\section*{The Fermi wavevector of composite fermions and its geometric resonances}

\textbf{Lecturer.} Take electrons of charge $-e$, with $e>0$, moving in the $xy$ plane at areal density $\rho$ in a field $B>0$ along $z$. Their spins are fully polarised. In SI units the flux quantum, the magnetic length and the filling factor are
\begin{equation}
\phi_0=\frac{h}{e},\qquad l=\sqrt{\frac{\hbar}{eB}},\qquad \nu=\frac{\rho\phi_0}{B}=2\pi\rho l^2 .
\label{eq:defs}
\end{equation}
We want the Fermi wavevector at $\nu=1/(2p)$, with $p$ a positive integer, and the nearby fields at which orbits match three structures. The first is a square lattice of period $a$ made of antidots, impenetrable discs of radius $r_0<a/2$. The second is a pair of narrow contacts a distance $L$ apart on a straight wall. The third is a weak one-dimensional modulation of period $a$.

\textbf{Student.} All states of a Landau level have the same kinetic energy. What could a Fermi wavevector belong to?

\textbf{Lecturer.} It belongs to composite fermions, whose energy we attribute to the interaction and leave as an unspecified increasing function of their momentum. We shall introduce them in two ways: by a gauge transformation followed by classical orbits, and by counting the vortices of a wave function followed by quantum mechanics in Landau levels.

\subsection*{First route: attached flux and classical orbits}

\textbf{Lecturer.} Let $\theta_{\alpha\beta}$ be the polar angle of the separation $\mathbf r_\alpha-\mathbf r_\beta$ of two electrons, and write their wave function as
\begin{equation}
\Psi=\exp\Bigl(-2\mathrm{i}p\sum_{\alpha<\beta}\theta_{\alpha\beta}\Bigr)\Psi^* .
\end{equation}
A star labels composite-fermion quantities. An exchange changes the sum of angles by an odd multiple of $\pi$, which leaves the prefactor unchanged, so $\Psi^*$ describes fermions. Moving the prefactor through the kinetic momentum $-\mathrm{i}\hbar\nabla_\alpha+e\mathbf A$ replaces $\mathbf A$ by $\mathbf A-(2p\hbar/e)\sum_{\beta\ne\alpha}\nabla_\alpha\theta_{\alpha\beta}$. The gradient of an angle has circulation $2\pi$, so each fermion sees a flux $-2p\phi_0$ on every other one.

\textbf{Student.} Those are thin flux tubes on moving particles. They cannot cancel a uniform field.

\textbf{Lecturer.} The cancellation needs the mean-field premise: we replace the tubes by their average over the density. The effective field is then
\begin{equation}
B^*=B-2p\phi_0\rho ,
\label{eq:Bstar}
\end{equation}
and it vanishes at $\nu=1/(2p)$. Let the fermions there have an isotropic, increasing dispersion $\varepsilon(k)$, so that they fill a disc of wavevectors. With one spin state per wavevector,
\begin{equation}
\rho=\int_0^{k_F}\frac{2\pi k\,dk}{(2\pi)^2}=\frac{k_F^2}{4\pi}.
\end{equation}
Equation~\eqref{eq:defs} gives $\rho=1/(4\pi p\,l^2)$ at this filling, hence
\begin{equation}
k_F=\sqrt{4\pi\rho}=\frac{1}{l\sqrt p}\qquad\text{at }\nu=\frac1{2p}.
\label{eq:kF}
\end{equation}
If $B$ is swept at fixed density, $k_F=\sqrt{4\pi\rho}$ stays fixed and the second form becomes $k_Fl=\sqrt{2\nu}$.

\textbf{Student.} To get an orbit you need a mass, and you have not given me one.

\textbf{Lecturer.} Use the semiclassical equation $\hbar\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B^*$, where $\mathbf v$ is parallel to $\mathbf k$ and has magnitude $v=\varepsilon'(k_F)/\hbar$. Take $B^*>0$; the opposite sign mirrors the orbits. With $\mathbf k=k_F(\cos\varphi,\sin\varphi)$ the equation reads $\dot\varphi=evB^*/(\hbar k_F)$. Dividing the velocity by $\dot\varphi$ removes $v$:
\begin{equation}
\frac{dx}{d\varphi}=\frac{\hbar k_F}{eB^*}\cos\varphi,\qquad
\frac{dy}{d\varphi}=\frac{\hbar k_F}{eB^*}\sin\varphi .
\label{eq:orbit}
\end{equation}
The orbit is the circle $x=X+R^*\sin\varphi$, $y=Y-R^*\cos\varphi$, whose radius for either sign of the field is
\begin{equation}
R^*=\frac{\hbar k_F}{e|B^*|}.
\label{eq:R}
\end{equation}
The dispersion, and with it any mass, sets the period $2\pi R^*/v$ and drops out of the radius.

\textbf{Student.} Circles of many sizes fit around an antidot. What singles out one of them?

\textbf{Lecturer.} A circle centred on an antidot clears that antidot by $R^*-r_0$ and the four nearest ones by $a-R^*-r_0$. It therefore circulates without collision in the window $r_0<R^*<a-r_0$. We define the resonance as the orbit for which the smaller clearance is greatest. One clearance grows with $R^*$ and the other shrinks, so they must be equal:
\begin{equation}
2R^*=a .
\label{eq:antidot}
\end{equation}
This is the centre of the window for every $r_0<a/2$.

\textbf{Student.} A contact emits in all directions, though. Why should the second contact notice any particular field?

\textbf{Lecturer.} A fermion launched at an angle $\theta$ to the wall returns to it after a chord $2R^*\sin\theta$. Specular reflection preserves $\theta$, so after $j$ chords it has travelled $y_j=2jR^*\sin\theta$. For a smooth spread of launch angles the density of arrivals is proportional to $1/|dy_j/d\theta|$, which diverges at $\theta=\pi/2$. For the sign of $B^*$ that bends the orbits towards the collector, this caustic falls on it when
\begin{equation}
2R^*j=L,\qquad j=1,2,\dots
\label{eq:focus}
\end{equation}

\textbf{Student.} And the modulation? The applied field is uniform, so I see nothing magnetic to modulate.

\textbf{Lecturer.} By Eq.~\eqref{eq:Bstar}, a density ripple $\delta\rho\cos qx$ with $q=2\pi/a$ adds to $B^*$ a term $b\cos qx$, where $b=-2p\phi_0\,\delta\rho$. Our model keeps this magnetic term, with $|b|\ll|B^*|$, and contains no scalar potential, so $k_F$ is constant along an orbit. Put the local field into Eq.~\eqref{eq:orbit} and expand to first order in $b$. The displacement along $x$ in one turn vanishes, because its integrand is $\cos\varphi$ times a function of $\sin\varphi$. The displacement along $y$ is
\begin{equation}
\begin{split}
\Delta y&=-R^*\frac{b}{B^*}\int_0^{2\pi}\sin\varphi\,\cos(qX+qR^*\sin\varphi)\,d\varphi\\
&=2\pi R^*\frac{b}{B^*}\,J_1(qR^*)\sin qX ,
\end{split}
\end{equation}
where the Bessel function enters through $\int_0^{2\pi}\sin\varphi\,\sin(z\sin\varphi)\,d\varphi=2\pi J_1(z)$. Dividing by the period gives the drift velocity
\begin{equation}
v_d=v\,\frac{b}{B^*}\,J_1(qR^*)\sin qX .
\label{eq:drift}
\end{equation}
Let scattering randomise the orbit centre after a time $\tau$ much longer than the period. Averaging over $X$, the drift adds to the diffusion coefficient along $y$ the amount
\begin{equation}
\delta D_{yy}=\tau\langle v_d^2\rangle=\frac{\tau v^2}{2}\Bigl(\frac{b}{B^*}\Bigr)^2J_1^2(qR^*).
\end{equation}
It vanishes when $qR^*$ equals a positive zero $z_i$ of $J_1$. For large argument $J_1(z)\simeq\sqrt{2/(\pi z)}\,\cos(z-3\pi/4)$, so $z_i\simeq\pi(i+1/4)$ and
\begin{equation}
\frac{2R^*}{a}=\frac{z_i}{\pi}\simeq i+\frac14,\qquad i=1,2,\dots
\label{eq:magnetic}
\end{equation}

\textbf{Student.} Less diffusion sounds like more resistance. Why do you call these minima?

\textbf{Lecturer.} A current carries the attached flux with it, and by Faraday's law the moving flux induces an electric field perpendicular to the current. That field adds to the Hall resistivity and leaves the longitudinal resistivity $\mathcal R_{xx}$ equal to that of the fermions. Inverting their conductivity tensor, with $\sigma_{yx}=-\sigma_{xy}$, gives
\begin{equation}
\mathcal R_{xx}=\frac{\sigma_{yy}}{\sigma_{xx}\sigma_{yy}+\sigma_{xy}^2},\qquad
\frac{\partial\mathcal R_{xx}}{\partial\sigma_{yy}}=\frac{\sigma_{xy}^2}{(\sigma_{xx}\sigma_{yy}+\sigma_{xy}^2)^2}>0 .
\label{eq:resist}
\end{equation}
By the Einstein relation the drift raises $\sigma_{yy}$ in proportion to $\delta D_{yy}$. With the other components held at their unmodulated values, the added resistivity is non-negative and falls to zero at the fields of Eq.~\eqref{eq:magnetic}.

\subsection*{Second route: vortex counting and Landau levels}

\textbf{Student.} I distrust both the smeared flux and the trajectories. Can you do without them, and without assuming a disc of wavevectors?

\textbf{Lecturer.} Put $N_e$ electrons on a sphere threaded by $M$ flux quanta. As a function of one particle's position, their wave function has net vortex number $M$. Take as the new premise Jain's form
\begin{equation}
\Psi=\mathcal P\,\mathcal J\,\Phi_n .
\end{equation}
Here $\Phi_n$ is the Slater determinant of $n$ filled Landau levels at a flux $M^*$ of either sign. The symmetric Jastrow factor $\mathcal J$ has a zero of order $2p$ wherever two particles meet, and $\mathcal P$ projects on the lowest Landau level without changing $M$.

Level $N=0,1,\dots$ on the sphere holds $|M^*|+2N+1$ states, so filling $n$ levels takes $N_e=n|M^*|+n^2$ particles. Vortex numbers add when functions are multiplied, which gives
\begin{equation}
M=2p(N_e-1)+M^*=2p(N_e-1)\pm\Bigl(\frac{N_e}{n}-n\Bigr).
\end{equation}
Multiply by $\phi_0$, divide by the area $N_e/\rho$, and let $N_e\to\infty$ at fixed $\rho$ and $n$. The fields belonging to $M$ and $M^*$ then obey
\begin{equation}
B=2p\phi_0\rho+B^*,\qquad B^*=\pm\frac{\rho\phi_0}{n},\qquad \nu=\frac{n}{2pn\pm1}.
\label{eq:jain}
\end{equation}
This recovers Eq.~\eqref{eq:Bstar} from a count of vortices, and the fillings approach $1/(2p)$ as $n\to\infty$.

\textbf{Student.} Now you have filled levels and no Fermi surface. Where is $k_F$?

\textbf{Lecturer.} It lies at the boundary between filled and empty levels. In the planar limit the kinetic momentum $\boldsymbol\Pi=-\mathrm{i}\hbar\nabla+e\mathbf A^*$ of a particle in $\Phi_n$ obeys $[\Pi_x,\Pi_y]=-\mathrm{i}\hbar eB^*$. Thus $\Pi^2$ is a harmonic oscillator, and so is the squared distance from the guiding centre, $\Pi^2/(eB^*)^2$. With $l_*^2=\hbar/(e|B^*|)$ their eigenvalues are
\begin{equation}
\Pi_N^2=(2N+1)\,\hbar e|B^*|,\qquad R_N^2=(2N+1)\,l_*^2 .
\end{equation}
Let the one-particle energy be any increasing function $f(\Pi^2)$. Its eigenstates and their order are those of $\Pi^2$, so no mass can enter them. Define $\hbar^2k_F^2$ and $R^{*2}$ as the midpoints between the last filled level, $N=n-1$, and the first empty one, $N=n$. Equation~\eqref{eq:jain} gives
\begin{equation}
k_F^2=\frac{2ne|B^*|}{\hbar}=4\pi\rho,\qquad
R^*=\sqrt{2n}\;l_*=\frac{\hbar k_F}{e|B^*|}.
\label{eq:second}
\end{equation}
Choosing either level instead of the midpoint changes the squares by the fraction $1/(2n)$, which vanishes in the limit. There $k_F^2l^2=2n/(2pn\pm1)\to1/p$, and we have Eqs.~\eqref{eq:kF} and \eqref{eq:R} again.

\textbf{Student.} An eigenvalue is not an orbit. What goes around the antidot?

\textbf{Lecturer.} The guiding-centre coordinates commute with $\boldsymbol\Pi$ and form a second oscillator. Put that oscillator in its ground state, centred on an antidot. In the last filled level the probability density at distance $r$ is
\begin{equation}
|\psi|^2\propto r^{2(n-1)}\exp\Bigl(-\frac{r^2}{2l_*^2}\Bigr).
\end{equation}
The variable $r^2/(2l_*^2)$ has a gamma distribution with mean $n$ and variance $n$. Hence $\langle r^2\rangle=R^{*2}$, and the relative spread of $r^2$ is $1/\sqrt n$. By Chebyshev's inequality, as $n\to\infty$ at fixed $R^*/a$, the weight in the free annulus $r_0<r<a-r_0$ tends to one if $R^*$ lies inside it. The ring then avoids the antidots, with the widest margin at $2R^*=a$, which is Eq.~\eqref{eq:antidot}.

\textbf{Student.} Your focusing argument needed bouncing particles. What replaces them?

\textbf{Lecturer.} Interference between edge modes replaces them. Take $B^*>0$, the gauge $A_y^*=B^*x$, and a wave $\mathrm e^{\mathrm{i}ky}\chi(x)$ in $x>0$ that vanishes at the wall $x=0$. With $X=-kl_*^2$, the equation $\Pi^2\psi=\hbar^2k_F^2\psi$ becomes
\begin{equation}
\chi''+\frac{R^{*2}-(x-X)^2}{l_*^4}\,\chi=0 .
\end{equation}
Write $X=-R^*\cos\vartheta$ with $0<\vartheta<\pi$. For large $n$, the WKB condition with one hard wall and one smooth turning point is
\begin{equation}
\begin{split}
\pi\Bigl(s+\frac34\Bigr)&=\frac1{l_*^2}\int_0^{X+R^*}\!\sqrt{R^{*2}-(x-X)^2}\,dx\\
&=\frac{R^{*2}}{2l_*^2}\,(\vartheta-\sin\vartheta\cos\vartheta),
\end{split}
\end{equation}
where $s=0,1,\dots$ labels the modes. Differentiating gives $ds/d\vartheta=R^{*2}\sin^2\vartheta/(\pi l_*^2)$, while $k=R^*\cos\vartheta/l_*^2$. The spacing of the mode wavevectors is therefore
\begin{equation}
\Bigl|\frac{dk}{ds}\Bigr|=\frac{\pi}{R^*\sin\vartheta}.
\end{equation}
It is stationary at $\vartheta=\pi/2$, so the modes near that value are evenly spaced by $\pi/R^*$. Launched in phase at one contact, they are in phase again at the other when $\pi L/R^*=2\pi j$. That is Eq.~\eqref{eq:focus}.

\textbf{Student.} The quarter came from a Bessel function, and that came from averaging over a circle. Why should oscillator states reproduce it?

\textbf{Lecturer.} Remove the wall and add $(b/q)\sin qx$ to $A_y^*$, which adds $b\cos qx$ to the field. The wavevector $k$ is still conserved. With $\xi=x-X$, the first-order change of $\Pi^2$ is $2e^2B^*(b/q)\,\xi\sin qx$. We need the oscillator form factor
\begin{equation}
F_N(q)=\langle N|\cos q\xi|N\rangle=\mathrm e^{-u/2}L_N(u),\qquad u=\frac{q^2l_*^2}{2},
\end{equation}
where $L_N$ is a Laguerre polynomial. Parity gives $\langle\xi\cos q\xi\rangle=0$, and differentiation gives $\langle\xi\sin q\xi\rangle=-F_N'(q)$. The level thus broadens into a band,
\begin{equation}
\delta\Pi_N^2=-\frac{2e^2B^*b}{q}\,F_N'(q)\cos qX ,
\label{eq:band}
\end{equation}
which is flat when $F_N'(q)=0$. Laguerre's differential equation, rewritten in the variable $q$, is
\begin{equation}
F_N''+\frac{F_N'}{q}+\Bigl(R_N^2-\frac{q^2l_*^4}{4}\Bigr)F_N=0,\qquad F_N(0)=1 .
\end{equation}
The second term in the bracket is $(qR_N)^2/[4(2N+1)^2]$ times the first, so it drops out as $N\to\infty$ at fixed $qR_N$. What remains is Bessel's equation, with the regular solution $J_0(qR_N)$. At the Fermi level $-F_N'\to R^*J_1(qR^*)$, and the band is flat at the fields of Eq.~\eqref{eq:magnetic}.

How high must a Landau level be for its band to go flat where the classical drift vanishes? The figure compares the band amplitude $-F_N'(q)/R_N$ of the levels $N=3$ and $N=24$ with its limit $J_1(qR_N)$, as functions of $2R_N/a=qR_N/\pi$. The level $N=3$ comes close at the first zero but departs increasingly at the next two, while $N=24$ follows the Bessel curve throughout and crosses zero near $2R_N/a=i+1/4$ for $i=1,2,3$.

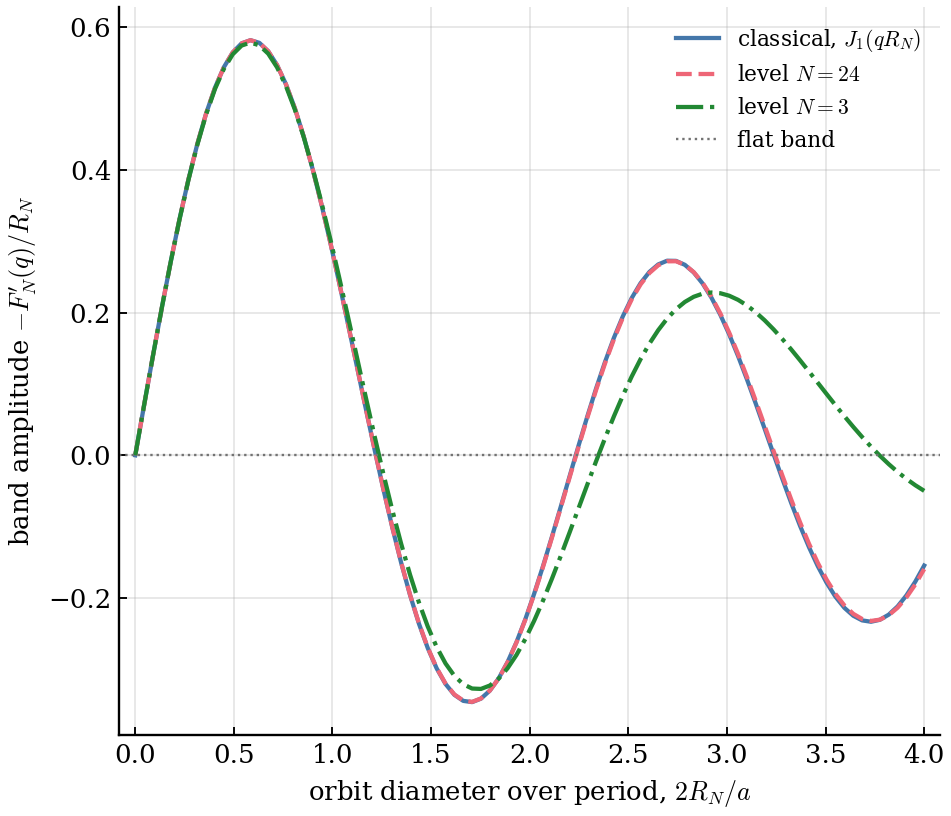

\textbf{Student.} Matching zeros could hide a wrong factor. Does the velocity agree too?

\textbf{Lecturer.} The Fermi velocity is $v=2\hbar k_Ff'$, so the energy shift is $\delta\varepsilon=v\,\delta\Pi_N^2/(2\hbar k_F)$. In the same limit Eq.~\eqref{eq:band} turns this into $\delta\varepsilon=(evb/q)J_1(qR^*)\cos qX$. The group velocity along $y$ is
\begin{equation}
\frac1\hbar\frac{\partial\,\delta\varepsilon}{\partial k}
=-\frac1{eB^*}\frac{\partial\,\delta\varepsilon}{\partial X}
=v\,\frac{b}{B^*}\,J_1(qR^*)\sin qX ,
\end{equation}
which equals Eq.~\eqref{eq:drift} in size and sign.

\subsection*{What each route assumes}

\textbf{Student.} Have you really used two sets of premises, or one set twice?

\textbf{Lecturer.} The first route assumes that the attached flux may be replaced by its mean, that the fermions form an isotropic Fermi sea, and that they follow semiclassical trajectories, for which we take $k_FR^*\gg1$. It treats $B^*$ as a continuous variable.

The second route assumes Jain's wave function, and that the composite fermions respond to walls and modulations as the particles of $\Phi_n$ do, with an energy $f(\Pi^2)$. It yields $k_F$ and $R^*$ at the discrete fillings of Eq.~\eqref{eq:jain}, and we interpolate between them. Its resonance conditions use $n\gg1$. Equation~\eqref{eq:second} gives $k_FR^*=2n$, so the two routes have the same large parameter.

\textbf{Student.} Then neither proves that the interacting electrons form composite fermions.

\textbf{Lecturer.} Their formation is a premise of both, as are full polarisation and one fermion per electron. Both take a uniform density outside the antidots and up to a smooth hard wall, and a free path longer than the orbit or the path between contacts. The mode argument also needs phase coherence over the distance $L$. The antidot condition rests in both on our definition by greatest clearance. The modulation condition rests on a purely magnetic perturbation taken to first order, and its reading as a resistivity minimum uses the transport premises of Eq.~\eqref{eq:resist}. The form $i+1/4$ needs in addition the large-argument limit of $J_1$.

\subsection*{A GaAs antidot lattice}

\textbf{Student.} Is $n$ large for a definite lattice, and which constants of the material do I need?

\textbf{Lecturer.} Equations~\eqref{eq:kF} and \eqref{eq:R} contain no material constant. Model a GaAs electron sheet as fully polarised, with $\rho=1.5 \times 10^{11}\,\mathrm{cm^{-2}}$, $a=600$~nm and $p=1$. Half filling occurs at $B=12.41$~T, where $l=7.28$~nm and $k_F=1/l=0.137\,\mathrm{nm^{-1}}$. The antidot resonance has $R^*=300$~nm and
\begin{equation}
|B^*|=\frac{2\hbar k_F}{ea}=0.301\ \mathrm{T},
\end{equation}
so it occurs at $B=12.11$~T and $B=12.71$~T. There $n=k_Fa/4=20.6$, and the levels on either side of the boundary differ from $R^{*2}$ by $2.4$ per cent in $R_N^2$. For contacts at an assumed separation $L=2\,\mu\mathrm{m}$, the focusing fields are the multiples of $90.4$~mT in $|B^*|$.

\textbf{Student.} The first modulation minimum has $i=1$. How far off is the large-argument formula there?

\textbf{Lecturer.} For a one-dimensional modulation with the same period and density, the two forms of Eq.~\eqref{eq:magnetic} give these fields:
\begin{center}
\begin{tabular}{cccc}
\hline
$i$ & $z_i/\pi$ & $|B^*|$ from $z_i$ (mT) & $|B^*|$ from $i+1/4$ (mT)\\
\hline
1 & 1.220 & 247.0 & 241.0\\
2 & 2.233 & 134.9 & 133.9\\
3 & 3.238 & 93.0 & 92.7\\
\hline
\end{tabular}
\end{center}
The quarter rule puts the first minimum lower in $|B^*|$ by $2.4$ per cent. That minimum has $n=25.1$, so at the nearest integer filling the last filled level is $N=24$. Its flat-band condition $F_N'=0$ gives $qR_N=3.8327$, against the Bessel value $z_1=3.8317$.

\textbf{Student.} If the mass drops out, which property of the sea do these fields depend on?

\textbf{Lecturer.} Each condition fixes $R^*$, so each resonant $|B^*|$ is proportional to $k_F$, which depends on the density and the polarisation. Two equally occupied spin states would give $k_F=\sqrt{2\pi\rho}$ and divide every resonant $|B^*|$ by $\sqrt2$. The antidot resonance would then lie at $|B^*|=0.213$~T instead of $0.301$~T.